\section*{Pull-in window of a capacitive switch with patchy nitride charge}

\subsection*{Model and sign convention}

I take a metal plate of area $A$ that hangs on a linear spring of stiffness $k$ above a flat fixed electrode. The electrode carries a silicon nitride film of thickness $d$ and relative permittivity $\varepsilon$. With the spring relaxed, the empty gap between film and plate is $g$, and $x$ is the displacement of the plate towards the film. The plate is guided like a piston, so it translates and does not tilt. The bias $V$ is the potential of the plate relative to the fixed electrode, and the contact potential difference between the two metals is set to zero.

The film holds a fixed charge $\sigma(\mathbf r)$ per area at its upper surface. Neither the bias nor the motion changes it. The charge patches and the plate are much wider than $g$ and $d$, so I treat each column of film and gap as one-dimensional and leave out the fringes at patch and plate edges. All changes of bias and parameters are slow, and inertia plays no part.

Let $z$ point from the electrode to the plate, and let $E$ be the field in the gap and $E_{\rm n}$ the field in the nitride. Gauss's law at the charged surface and the potential difference across the stack read
\begin{equation}
\varepsilon_0E-\varepsilon_0\varepsilon E_{\rm n}=\sigma,\qquad
V=-E_{\rm n}d-E(g-x).
\end{equation}
Eliminating $E_{\rm n}$ gives
\begin{equation}
E=-\frac{V+v}{G-x},\qquad v(\mathbf r)=-\frac{\sigma(\mathbf r)\,d}{\varepsilon_0\varepsilon},\qquad G=g+\frac{d}{\varepsilon}.
\end{equation}
So the charge acts as a local equivalent voltage $v$ that does not depend on $x$. Positive charge makes $v$ negative.

\subsection*{From the patches to a window}

The attraction per area of the plate is $\varepsilon_0E^2/2$. I write $V_{\rm m}$ for the area average of $v$ and $s^2$ for its variance over the plate. Since the average of $v-V_{\rm m}$ vanishes, the cross term drops out of the averaged square, and the total force is
\begin{equation}
F=\frac{\varepsilon_0A\,U^2}{2(G-x)^2},\qquad U^2=(V+V_{\rm m})^2+s^2.
\end{equation}
The bias can cancel the mean. It cannot cancel the variance, which adds to $U^2$ as a positive constant.

Balance with the spring, $kx=F$, requires
\begin{equation}
x(G-x)^2=\frac{\varepsilon_0A\,U^2}{2k}.
\end{equation}
At a balance point the net stiffness is
\begin{equation}
k-\frac{dF}{dx}=k-\frac{2kx}{G-x}=k\,\frac{G-3x}{G-x},
\end{equation}
which is positive for $x<G/3$. I require $d/\varepsilon<2g$, so that the point $x=G/3$ is reached before the plate touches the film. On $0\le x\le G$ the left side of the balance equation has its maximum $4G^3/27$ at $x=G/3$. A stable free-standing position therefore exists when $U<V_{\rm PI}$, with
\begin{equation}
V_{\rm PI}=\sqrt{\frac{8kG^3}{27\varepsilon_0A}} .
\end{equation}
In terms of the bias this is a window with centre $V_{\rm c}$ and half-width $W$:
\begin{equation}
|V-V_{\rm c}|<W,\qquad V_{\rm c}=-V_{\rm m},\qquad W=\sqrt{V_{\rm PI}^2-s^2}.
\end{equation}
For $s>V_{\rm PI}$ the attraction exceeds the spring force at every $x$ between 0 and $g$, whatever the bias, and the plate collapses. For $s=V_{\rm PI}$ the best bias leaves one balance point, at $x=G/3$, with zero net stiffness. There the net force points towards the film on both sides, so a small inward push starts the collapse. Hence no bias secures the plate once $s\ge V_{\rm PI}$.

The variance also displaces the plate inside the window. At $V=V_{\rm c}$ the balance equation has $U=s$, and its stable root is
\begin{equation}
x_0=\frac{4G}{3}\sin^2\!\left[\frac13\arcsin\frac{s}{V_{\rm PI}}\right].
\end{equation}
Inserting this root and using $3\sin y-4\sin^3y=\sin3y$ turns the left side into $(4G^3/27)\,s^2/V_{\rm PI}^2$, as required.

\subsection*{The question}

My reference device has a square plate of side 0.1 mm, a spring of 10 N/m, a gap of 2000 nm and a film of 200 nm. I assume a relative permittivity of 7 for the nitride. I also assume a two-level charge pattern: a fraction $f=$ 0.25 of the area carries 4 × 10¹² positive elementary charges per cm$^2$, and the rest carries none. The numbers below belong to this model.

With $v_{\rm p}$ as the magnitude of $v$ on a charged patch, the pattern gives
\begin{equation}
V_{\rm c}=f v_{\rm p},\qquad s=v_{\rm p}\sqrt{f(1-f)} .
\end{equation}
I find $v_{\rm p}=$ 20.7 V, $V_{\rm c}=$ 5.17 V, $s=$ 8.95 V and $V_{\rm PI}=$ 16.7 V. The half-width is $W=$ 14.1 V, so the plate stands free from −8.94 V to 19.3 V. Zero bias lies inside.

Now I ask how the two edges of the window respond when I
\begin{enumerate}
\item spread the same total charge evenly over the film;
\item raise the charged fraction to 0.75 at the same patch density;
\item multiply the charge density everywhere by 1.7;
\item halve the spring stiffness;
\item double the film thickness at the same surface charge;
\item widen the gap to 2500 nm, starting from the thick film of change 5.
\end{enumerate}
Changes 1 to 5 each start from the reference device. For each one I settle the sign first and then compute the size.

\subsection*{Change 1: the charge is levelled}

\textbf{Reasoning.} The total charge fixes $V_{\rm m}$, so the centre stays. Levelling removes the variance, so both edges move outwards by the same amount. The plate also loses its displacement at the centre, because a bias that cancels the mean now cancels the gap field over the whole plate.

\textbf{Calculation.} With $s=0$ the half-width is $V_{\rm PI}$. Each edge moves by
\begin{equation}
V_{\rm PI}-W=\frac{s^2}{V_{\rm PI}+W},
\end{equation}
which is 2.60 V. The new window runs from −11.5 V to 21.9 V. The displacement at the centre falls from 94.9 nm to zero.

\subsection*{Change 2: more of the area is charged}

\textbf{Reasoning.} The centre follows the mean and rises in proportion to $f$. The variance follows $f(1-f)$, which does not change when charged and uncharged areas trade places. The new fraction is the complement of the old one. So I expect a pure shift: three times the charge, and the same width. On the way the window must first narrow and then recover, since $f(1-f)$ peaks at $f=1/2$.

\textbf{Calculation.} The centre moves from 5.17 V to 15.5 V, while $W$ stays at 14.1 V. At half coverage the half-width passes through its minimum of 13.1 V. The final window runs from 1.40 V to 29.6 V and no longer contains zero bias.

The fraction at which the unbiased plate is lost follows from $U$ at $V=0$. There $U^2=V_{\rm c}^2+s^2=f v_{\rm p}^2$, so the limit is
\begin{equation}
f_0=\frac{V_{\rm PI}^2}{v_{\rm p}^2},
\end{equation}
or 0.653. Above it the plate needs a positive bias to stand free, although the window is as wide at the end as it was at the start.

\subsection*{Change 3: all charge densities grow together}

\textbf{Reasoning.} Let $\lambda$ multiply the charge density. Both $V_{\rm c}$ and $s$ scale with $\lambda$, so the edges are
\begin{equation}
V_\pm(\lambda)=\lambda V_{\rm c}\pm\sqrt{V_{\rm PI}^2-\lambda^2s^2}.
\end{equation}
At the lower edge, shift and narrowing both push upwards, so $V_-$ rises. At the upper edge they compete. The shift is linear in $\lambda$ and the narrowing starts quadratically, so $V_+$ rises for weak charge. The square root is concave in $\lambda$, so $V_+$ has a single maximum and falls after it.

\textbf{Calculation.} Setting $dV_+/d\lambda=0$ and inserting the two-level pattern gives
\begin{equation}
\lambda_{\rm top}=\frac{V_{\rm PI}}{v_{\rm p}\sqrt{1-f}},\qquad
V_+(\lambda_{\rm top})=\frac{V_{\rm PI}}{\sqrt{1-f}} .
\end{equation}
At this point $V_+=\lambda_{\rm top}v_{\rm p}$, so the field above the charged patches is zero and the uncharged area alone pulls the plate to its limit. I get $\lambda_{\rm top}=$ 0.933 and a highest edge of 19.3 V. The reference device, at $\lambda=1$, is already past the maximum, so further charge lowers the upper edge.

At $\lambda=$ 1.7 the half-width is down to 6.90 V, and the window runs from 1.89 V to 15.7 V. Both edges have moved as predicted. Two thresholds order the sequence:
\begin{equation}
\lambda_0=\frac{V_{\rm PI}}{v_{\rm p}\sqrt f},\qquad
\lambda_{\rm c}=\frac{V_{\rm PI}}{v_{\rm p}\sqrt{f(1-f)}} .
\end{equation}
At $\lambda_0=$ 1.62 the unbiased plate collapses. At $\lambda_{\rm c}=$ 1.87 the window closes. Between them, where my chosen factor lies, a positive bias still holds the plate free.

The upper edge of the window rises and then falls as the charge grows, whereas the lower edge only rises. The plot shows both edges against $\lambda$, with the charged fraction $f=$ 0.25, the spring, the gap and the film kept as in the reference device. The curves end at my chosen factor $\lambda=$ 1.7, where the window is still open but lies wholly above zero bias.

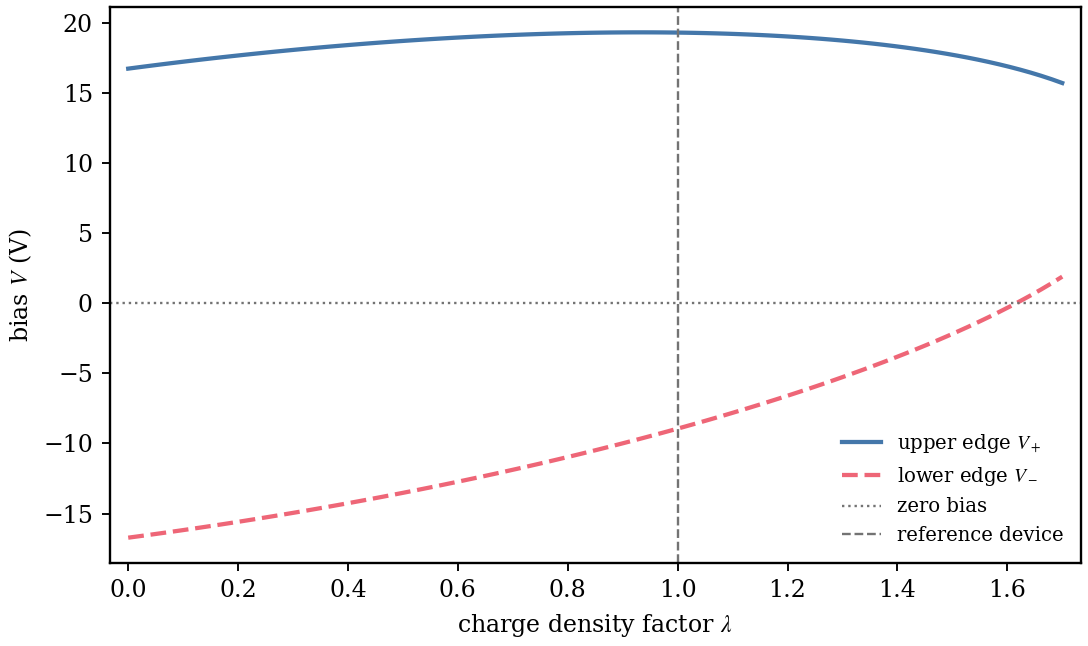

\subsection*{Change 4: the spring is softened}

\textbf{Reasoning.} The stiffness enters through $V_{\rm PI}^2\propto k$ and leaves $V_{\rm c}$ and $s$ alone. The centre stays and both edges move inwards. Without charge the width would scale as $\sqrt k$. With charge, the same $s^2$ is subtracted from a smaller $V_{\rm PI}^2$, so the width must shrink by a larger factor.

\textbf{Calculation.} For small changes the response is
\begin{equation}
\frac{d\ln W}{d\ln k}=\frac{V_{\rm PI}^2}{2W^2}=\frac12\,\frac{1}{1-s^2/V_{\rm PI}^2},
\end{equation}
which is 0.701 here, compared with 1/2 for $s=0$. For the halved spring I recompute $W$ in full. It drops to 7.71 V, which is 0.547 of its former value, while an uncharged switch would keep 0.707. The window now runs from −2.54 V to 12.9 V. It closes at the stiffness
\begin{equation}
k_{\rm c}=k\,\frac{s^2}{V_{\rm PI}^2},
\end{equation}
or 2.87 N/m. An uncharged plate has a window at any positive $k$.

\subsection*{Change 5: the film is thickened}

\textbf{Reasoning.} Two effects oppose each other. A thicker film enlarges $G$ and so raises $V_{\rm PI}$. It also moves the charge farther from its electrode, and both $V_{\rm c}$ and $s$ grow in proportion to $d$. The centre must rise. For the width I need the derivative
\begin{equation}
\frac{dW^2}{dd}=\frac{3V_{\rm PI}^2}{\varepsilon G}-\frac{2s^2}{d},
\end{equation}
which is negative when
\begin{equation}
\frac{s^2}{V_{\rm PI}^2}>\frac{3d}{2\varepsilon G}.
\end{equation}
The left side is 0.287 and the right side is 0.0211, so the spread wins and the window narrows at first.

\textbf{Calculation.} Doubling the thickness is a large step, so I compare the two voltages directly. The spread $s$ doubles to 17.9 V, while $V_{\rm PI}$ rises to 17.1 V. Now $s>V_{\rm PI}$: the window has closed, and no bias prevents collapse. Equality of $s$ and $V_{\rm PI}$ falls at a thickness of 380 nm. The same charge per area that leaves a window open on the thin film closes it on the thick one.

\subsection*{Change 6: the gap is widened over the thick film}

\textbf{Reasoning.} The equivalent voltage $v$ does not contain the gap, so $V_{\rm c}$ and $s$ stay at their thick-film values. The threshold $V_{\rm PI}$ grows as $G^{3/2}$. A wide enough gap must therefore reopen the window, around the centre set by the thick film.

\textbf{Calculation.} Let $G_5$ and $V_{{\rm PI},5}$ denote the values after change 5, with $s_5=2s$ and $d_5=2d$. Reopening requires
\begin{equation}
g>G_5\left(\frac{s_5}{V_{{\rm PI},5}}\right)^{2/3}-\frac{d_5}{\varepsilon},
\end{equation}
which is a gap above 2070 nm. At 2500 nm I find $V_{\rm PI}=$ 23.7 V and a half-width of 15.5 V. The plate again has a stable position, for biases from −5.11 V to 25.8 V.

\subsection*{Summary of the responses}

\begin{center}
\begin{tabular}{lccc}
Device & centre (V) & half-width (V) & zero bias \\
\hline
Reference & 5.17 & 14.1 & free \\
1. Levelled charge & 5.17 & 16.7 & free \\
2. Larger charged fraction & 15.5 & 14.1 & collapse \\
3. Denser charge & 8.79 & 6.90 & collapse \\
4. Softer spring & 5.17 & 7.71 & free \\
5. Thicker film & none & none & collapse \\
6. Thicker film, wider gap & 10.3 & 15.5 & free \\
\end{tabular}
\end{center}

The table separates two kinds of loss. In changes 2 and 3 the window has moved away from zero, and a bias near the new centre gives the plate a stable position. In change 5 the variance alone exceeds what the spring can balance. The remedy must then act on $s$ or $V_{\rm PI}$, as the wider gap does in change 6.